# Charging free energy of a solute in a linear dielectric

**Result.** For fixed charges $q_i$ at points $\mathbf r_i$ in a solute core surrounded by a linear solvent,

$$\Delta G=\tfrac12\sum_i q_i\,\phi_R(\mathbf r_i)=\tfrac12\sum_{ij}q_i\,G_R(\mathbf r_i,\mathbf r_j)\,q_j,\qquad G_R(\mathbf r,\mathbf r')=G_R(\mathbf r',\mathbf r).$$

The work spent on polarising the solvent is $-\tfrac12 U$, where $U=\sum_i q_i\phi_R(\mathbf r_i)$ is the solute–solvent interaction energy.

## 1. Premises and conventions

- Gaussian units. Potentials and energies written in terms of charges go over to SI on multiplication by $1/(4\pi\varepsilon_0)$.
- The core is a rigid, bounded region of uniform dielectric constant $\epsilon_c\ge1$. The solvent fills all space outside it and has uniform dielectric constant $\epsilon_s>1$.
- Both constants are independent of the field. The response is local, isotropic and in equilibrium.
- The charges are classical, fixed in position, and lie inside the core.
- Temperature and pressure are fixed, and charging changes no volume. The reversible work is then the change of Helmholtz free energy, and it equals the change of Gibbs free energy.

Two dielectric profiles are compared:

| | core | outside |
|---|---|---|
| solvated, $\epsilon(\mathbf r)$ | $\epsilon_c$ | $\epsilon_s$ |
| reference, $\eta(\mathbf r)$ | $\epsilon_c$ | 1 |

$\Delta G$ is the work of charging the core in the solvent minus the work of charging it in vacuum. Since free energy is a state function, this equals the free energy of transfer from vacuum to solvent of the charged core minus that of the uncharged core.

## 2. Reaction potential

Let $G$ be the potential of a unit charge at $\mathbf r'$ in the solvated system:

$$-\nabla\cdot\big[\epsilon(\mathbf r)\nabla G(\mathbf r,\mathbf r')\big]=4\pi\,\delta(\mathbf r-\mathbf r'),\qquad G\to0\ \text{ at infinity}.\tag{1}$$

Let $G_0$ solve the same problem with $\eta$ in place of $\epsilon$. Equation (1) is linear, so potentials superpose. Define

$$G_R=G-G_0,\qquad \phi_R(\mathbf r)=\sum_j G_R(\mathbf r,\mathbf r_j)\,q_j.\tag{2}$$

Inside the core both profiles equal $\epsilon_c$. Subtracting the two equations there removes the delta function and leaves $\nabla^2G_R=0$. Hence $G_R$ is harmonic in $\mathbf r$ throughout the core, and it is finite at $\mathbf r=\mathbf r'$.

## 3. Symmetry

Take two distinct points $\mathbf a,\mathbf b$ off the interface, and set $u=G(\mathbf r,\mathbf a)$, $v=G(\mathbf r,\mathbf b)$. The terms $\epsilon\nabla u\cdot\nabla v$ cancel in

$$\nabla\cdot\big[\epsilon(u\nabla v-v\nabla u)\big]=-4\pi\big[u\,\delta(\mathbf r-\mathbf b)-v\,\delta(\mathbf r-\mathbf a)\big].$$

Integrate over a large ball of radius $L$.

- The interface contributes nothing, because the potential and the normal component of $\epsilon\nabla G$ are continuous across it.
- On the outer surface the potentials fall as $1/L$ and their gradients as $1/L^2$, while the area grows as $L^2$. The flux vanishes as $L\to\infty$.

What remains is $G(\mathbf b,\mathbf a)=G(\mathbf a,\mathbf b)$. The same argument with $\eta$ gives the symmetry of $G_0$, so

$$G_R(\mathbf a,\mathbf b)=G_R(\mathbf b,\mathbf a).\tag{3}$$

It follows that $G_R$ is harmonic in its second argument too.

## 4. Charging work

The work of assembling a point charge diverges. Therefore spread each $q_i$ uniformly over a small spherical shell centred at $\mathbf r_i$. The shells are disjoint and lie in the core.

Charge all shells together, with $\lambda q_i$ on shell $i$ and $\lambda$ running from 0 to 1. The step $d\lambda$ brings $q_i\,d\lambda$ to each shell. Let $\langle\cdot\rangle_i$ be the average over shell $i$. The work in the solvent minus the work in the reference is

$$dW=\lambda\,d\lambda\sum_{ij}q_iq_j\,\big\langle\langle G_R\rangle_i\big\rangle_j .$$

The average of a harmonic function over a sphere equals its value at the centre. Applied to each argument in turn, this gives $\langle\langle G_R\rangle_i\rangle_j=G_R(\mathbf r_i,\mathbf r_j)$, including $i=j$. The shell radii have dropped out, so the limit of point charges is immediate:

$$\Delta G=\int_0^1\lambda\,d\lambda\sum_{ij}q_iG_R(\mathbf r_i,\mathbf r_j)q_j=\tfrac12\sum_{ij}q_iG_R(\mathbf r_i,\mathbf r_j)q_j=\tfrac12\sum_iq_i\phi_R(\mathbf r_i).\tag{4}$$

The factor $\tfrac12$ arises because the reaction potential grows in proportion to the charge already present.

**Path independence.** For a general charging path, $dW=\sum_{ij}dq_i\,G_R(\mathbf r_i,\mathbf r_j)\,q_j$. By (3) this is the differential of the quadratic form in (4), so the order of charging does not matter. For two charges brought in one after the other, with $G_{ij}=G_R(\mathbf r_i,\mathbf r_j)$,

$$\int_0^{q_1}G_{11}q\,dq+\int_0^{q_2}(G_{21}q_1+G_{22}q)\,dq=\tfrac12G_{11}q_1^2+G_{12}q_1q_2+\tfrac12G_{22}q_2^2 .$$

## 5. Where the other half goes

Hold the solute charge density $\rho$ fixed and treat the solvent polarisation $\mathbf P$ as a free variable. Its bound charge is $\rho_P=-\nabla\cdot\mathbf P$, understood to include the surface charge at the interface. Let $\phi_0$ and $\phi_P$ be the potentials that $\rho$ and $\rho_P$ produce through $G_0$, and set $\mathbf E_0=-\nabla\phi_0$, $\mathbf E_P=-\nabla\phi_P$. The response of the core is contained in $G_0$.

**Free energy at given polarisation.** The electrostatic work for the combined source $\rho+\rho_P$ in the reference system is quadratic in that source. By the symmetry of $G_0$ its two cross terms are equal. With a local cost $P^2/(2\chi)$ per volume, the free energy above that of $\rho$ alone in the reference system is

$$F[\mathbf P]=A[\mathbf P]+U[\mathbf P],\tag{5}$$

$$A=\int\frac{P^2}{2\chi}\,dV+\frac12\int\rho_P\phi_P\,dV,\qquad U=\int\rho_P\phi_0\,dV=-\int\mathbf P\cdot\mathbf E_0\,dV.$$

The last form follows from integration by parts. $A$ is the work of polarising the solvent around the uncharged core. $U$ is the interaction of the solvent polarisation with the charged solute.

**Equilibrium.** Integration by parts also gives $\tfrac12\int\rho_P\phi_P\,dV=-\tfrac12\int\mathbf P\cdot\mathbf E_P\,dV$. By symmetry its variation is $-\int\delta\mathbf P\cdot\mathbf E_P\,dV$. Thus

$$\delta F=\int\delta\mathbf P\cdot\Big(\frac{\mathbf P}{\chi}-\mathbf E_P-\mathbf E_0\Big)dV=0\quad\Rightarrow\quad \mathbf P=\chi(\mathbf E_0+\mathbf E_P).\tag{6}$$

This is the linear dielectric law when $\chi=(\epsilon_s-1)/(4\pi)$. Inserting it into the equation for $\phi_0+\phi_P$ turns $\eta$ into $\eta+4\pi\chi=\epsilon_s$ in the solvent. Hence $\phi_0+\phi_P$ is the potential of the solvated system, and $\phi_P=\phi_R$.

**Values at equilibrium.** Multiply (6) by $\mathbf P$ and integrate:

$$\int\frac{P^2}{\chi}\,dV-\int\mathbf P\cdot\mathbf E_P\,dV=\int\mathbf P\cdot\mathbf E_0\,dV .$$

The left side is twice $A$ and the right side is $-U$. The symmetry of $G_0$ also gives $U=\int\rho_P\phi_0\,dV=\int\rho\,\phi_P\,dV=\sum_iq_i\phi_R(\mathbf r_i)$. Therefore

$$A=-\tfrac12U,\qquad \Delta G=A+U=\tfrac12U=\tfrac12\sum_iq_i\phi_R(\mathbf r_i).\tag{7}$$

This agrees with (4). Half of the interaction energy is spent on polarising the solvent.

**Sign.** From the equation for $\phi_P$, integration by parts gives

$$\frac12\int\rho_P\phi_P\,dV=\frac1{8\pi}\int\eta\,|\mathbf E_P|^2\,dV\ge0 .$$

So $A\ge0$, the stationary point is a minimum, and $\Delta G=-A\le0$.

## 6. Spherical core

Let the core have radius $R$, and put one charge $q$ at distance $s<R$ from its centre. Let $\gamma$ be the angle between $\mathbf r$ and the position of the charge. For an outer medium of dielectric constant $\epsilon$, write

$$\phi_{\rm in}=\frac{q}{\epsilon_c|\mathbf r-\mathbf s|}+\sum_{l\ge0}a_l r^lP_l(\cos\gamma),\qquad \phi_{\rm out}=\sum_{l\ge0}\frac{b_l}{r^{l+1}}P_l(\cos\gamma).$$

Near the surface $r>s$, so $1/|\mathbf r-\mathbf s|=\sum_l s^lr^{-l-1}P_l(\cos\gamma)$. Continuity of the potential and of $\epsilon\,\partial_r\phi$ at $r=R$ gives, for each $l$,

$$b_l=\frac{q s^l}{\epsilon_c}+a_lR^{2l+1},\qquad -(l+1)qs^l+\epsilon_c\,l\,a_lR^{2l+1}=-\epsilon(l+1)b_l .$$

Eliminating $b_l$, and then inserting $a_l$ in the first condition, gives

$$a_l=\frac{qs^l}{\epsilon_cR^{2l+1}}\,\frac{(l+1)(\epsilon_c-\epsilon)}{l\epsilon_c+(l+1)\epsilon},\qquad b_l=\frac{(2l+1)\,qs^l}{l\epsilon_c+(l+1)\epsilon}.\tag{8}$$

Subtract the coefficient $a_l$ at $\epsilon=1$ from that at $\epsilon=\epsilon_s$. The numerator of the difference contains

$$(\epsilon_c-\epsilon_s)(l\epsilon_c+l+1)-(\epsilon_c-1)\big(l\epsilon_c+(l+1)\epsilon_s\big)=-(2l+1)\,\epsilon_c(\epsilon_s-1),$$

and the reaction Green function is

$$G_R(\mathbf r,\mathbf r')=-\frac1R\sum_{l\ge0}C_l\Big(\frac{rr'}{R^2}\Big)^lP_l(\cos\gamma),\qquad C_l=\frac{(l+1)(2l+1)(\epsilon_s-1)}{[l\epsilon_c+(l+1)\epsilon_s]\,[l\epsilon_c+l+1]}.\tag{9}$$

It is symmetric in $\mathbf r,\mathbf r'$, as (3) requires. With (4), a single charge at distance $s$ has

$$\Delta G(s)=-\frac{q^2}{2R}\sum_{l\ge0}C_l\Big(\frac sR\Big)^{2l}.\tag{10}$$

**Centred charge.** Only $l=0$ survives, and $\epsilon_c$ drops out:

$$\Delta G(0)=-\frac{q^2}{2R}\Big(1-\frac1{\epsilon_s}\Big).\tag{11}$$

The same value holds for any fixed spherically symmetric charge cloud of total charge $q$ in the core, because its angular average removes every term with $l\ge1$.

**Check through the polarisation.** For the centred charge, the fields outside are $E_0=q/r^2$ and $E=q/(\epsilon_sr^2)$, with $P=\chi E$ and $E_P=E-E_0$. The two parts of $A$ are

$$\int\frac{P^2}{2\chi}dV=\frac{q^2}{2R}\,\frac{\epsilon_s-1}{\epsilon_s^2},\qquad -\frac12\int\mathbf P\cdot\mathbf E_P\,dV=\frac{q^2}{2R}\,\frac{(\epsilon_s-1)^2}{\epsilon_s^2}.$$

Their sum is $\dfrac{q^2}{2R}\Big(1-\dfrac1{\epsilon_s}\Big)=-\Delta G(0)$, in accord with (7).

**Bounds.** Every $C_l$ is positive, so $|\Delta G(s)|$ increases with $s$. Since $\epsilon_c\ge1$, the two brackets in (9) are at least $(l+1)\epsilon_s$ and $2l+1$. Hence $C_l\le1-1/\epsilon_s$. If (10) is cut after $l=N$, the omitted part of $|\Delta G|$ is at most

$$\frac{q^2}{2R}\Big(1-\frac1{\epsilon_s}\Big)\frac{(s/R)^{2(N+1)}}{1-(s/R)^2}.\tag{12}$$

**Choice of reference.** If the reference is an unbounded medium of constant $\epsilon_c$ instead, the reaction part is given by $a_l$ alone. Section 4 applies unchanged, since that part is also symmetric and harmonic in the core. For a centred charge the work becomes

$$\Delta G'=\frac{q^2}{2R}\Big(\frac1{\epsilon_s}-\frac1{\epsilon_c}\Big),$$

which is positive for $\epsilon_s<\epsilon_c$. Then $-\Delta G'$ is negative and cannot be the polarising work $A\ge0$. The identification $A=-\tfrac12U$ belongs to the vacuum reference used in section 5.

## 7. Illustration: an extra electron on a CdSe nanocrystal in hexane

**Model.** The nanocrystal is an isotropic sphere of diameter 2 nm, so $R=$ 1.0 nm, at 300 K. Its dielectric constant is set to the compiled static value for bulk wurtzite CdSe, $\epsilon_c=$ 9.5 (Rakita 2019). Hexane is represented by a continuum with an assumed $\epsilon_s=$ 1.9. The extra electron is a fixed point charge $-e$ at an assumed distance $s=$ 0.5 nm from the centre.

**Energy scale.** In SI form, $e^2/(4\pi\varepsilon_0R)=$ 1.44 eV.

**Sum.** The terms $l=0$ to $9$ of (10) give $\sum_lC_l(s/R)^{2l}=$ 0.4845. By (12) the omitted terms change $\Delta G$ by at most 4.3 × 10⁻⁷ eV.

| quantity | value / eV |
|---|---|
| interaction energy $U$ | −0.698 |
| work of polarising the solvent $A=-\tfrac12U$ | 0.349 |
| charging free energy $\Delta G=A+U$ | −0.349 |

For the electron at the centre, or spread as a fixed spherical cloud, (11) gives −0.341 eV. The displacement by $s$ thus increases $|\Delta G|$ by 2.3 percent.

The plot below shows $\Delta G$ against the distance $s$ of the charge from the centre for three core dielectric constants, with $R=$ 1.0 nm and $\epsilon_s=$ 1.9 held fixed. The curves start from the same value at $s=0$, where $\epsilon_c$ drops out, and separate as the charge moves outwards. With the value for CdSe, $\Delta G$ changes much less with position than it does for $\epsilon_c=1$.

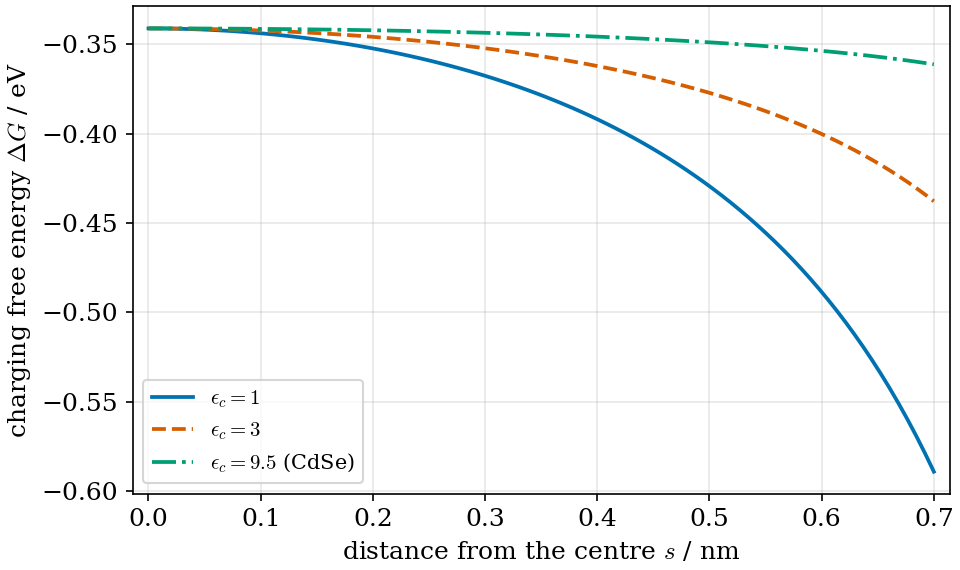

In this model the solvent lowers the free energy of the extra electron by 0.349 eV relative to the same nanocrystal in vacuum, which is 13.5 times $k_BT$.